A copper-filled hole in silicon, 50 µm deep and 5 µm wide, is polished flat, heated to 400 °C and cooled again. Its surface height can be followed with a profiler, and the tension in the copper comes from lattice spacings measured by X-ray diffraction. In the model below, where the copper slides along the wall without opening a gap or forming voids, a vertical distance on the graph converts one quantity into the other.

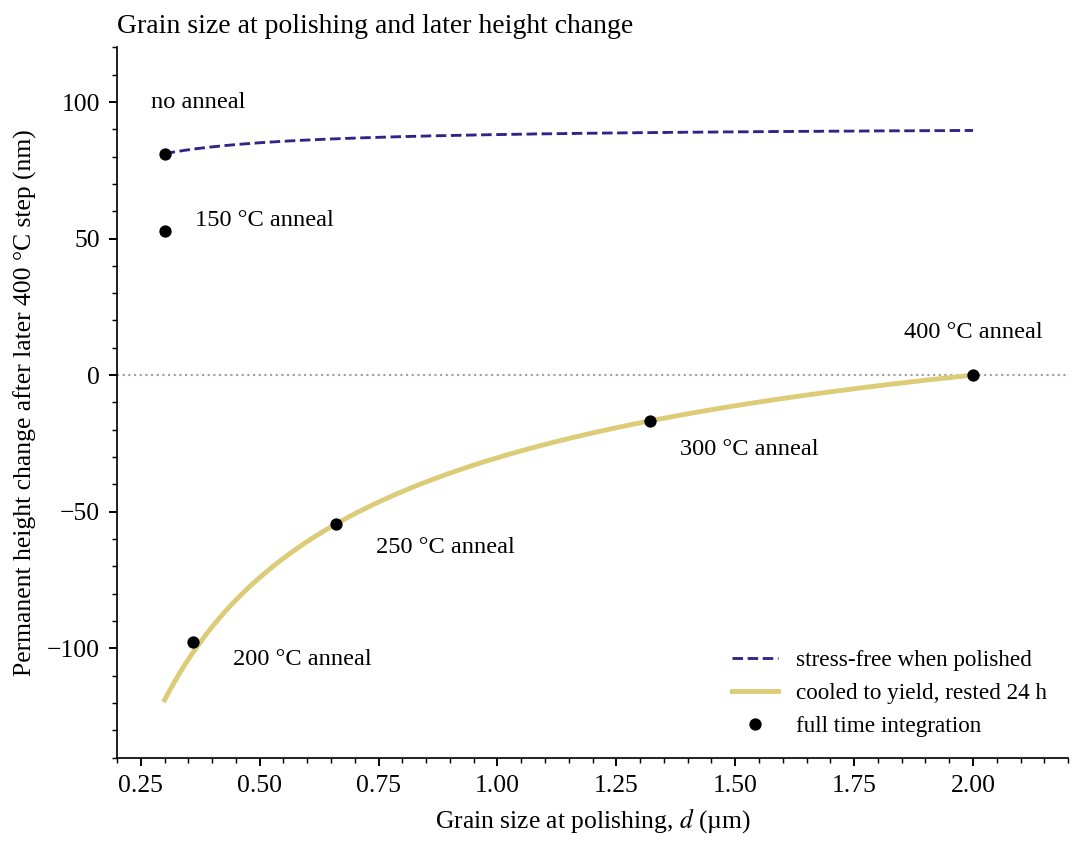

Choose a grain size and compare the two curves. Both describe copper that starts with the same grains and ends in the same final state. They differ only in the tension $\sigma$ at polishing: zero for the dashed curve, and for the yellow one whatever remains after cooling to yield and a day's rest. The vertical gap is therefore the height equivalent of that tension:

$$\text{gap}=hC\sigma,\qquad C=\frac{2(1-2\nu)}{E}+\frac{1}{G}.$$

Here $h$ is the depth, $E$ and $\nu$ are Young's modulus and Poisson's ratio of copper, and $G$ is the shear modulus of silicon. The first term, 5.33 per TPa, is the stretching of the copper's volume. The second, 14.93 per TPa, is the hole being pulled narrower. Together they give 1.01 nm per MPa. At $d=0.50$ µm the gap is about 160 nm, so the copper was polished under roughly 160 MPa.

**Prediction: double $G$ and leave everything else alone.**

The wall term halves, $C$ falls to 12.8 per TPa, and each MPa is now worth only 0.64 nm. The tension hardly changes, because it is limited by plastic flow in the copper, not by the wall. The graph should change as follows:

- **The gap** shrinks to about 63% of its present size at every grain size. At 0.50 µm it becomes about 100 nm. For the coarsest grains, read the present gap at the right-hand end and scale it in the same way.
- **The yellow curve** still ends at zero on the right, where the later step restores the state the copper already had. Its left end rises to about −78 nm.
- **The dashed curve** moves down but keeps its small climb from left to right. That climb comes from volume lost as grain boundaries disappear, which doesn't depend on the wall's stiffness.
- **The 150 °C point** can't be placed by this scaling. It lies far from the yellow curve because its tension was set by unfinished creep, and a stiffer wall changes how that creep proceeds. It needs a new time integration.

That point can still test the prediction. Compare it with the "no anneal" point: the grains match, but the tensions at polishing were 28 MPa and zero, and the later height changes differ by 28 nm. Dividing the height difference by the tension difference gives $hC$, about 1.0 nm per MPa. With $G$ doubled, the same division should give 0.64, whatever tension the creep leaves. Given the depth and the copper's elastic constants, two such holes, each measured with both instruments, reveal the stiffness of the surrounding wall.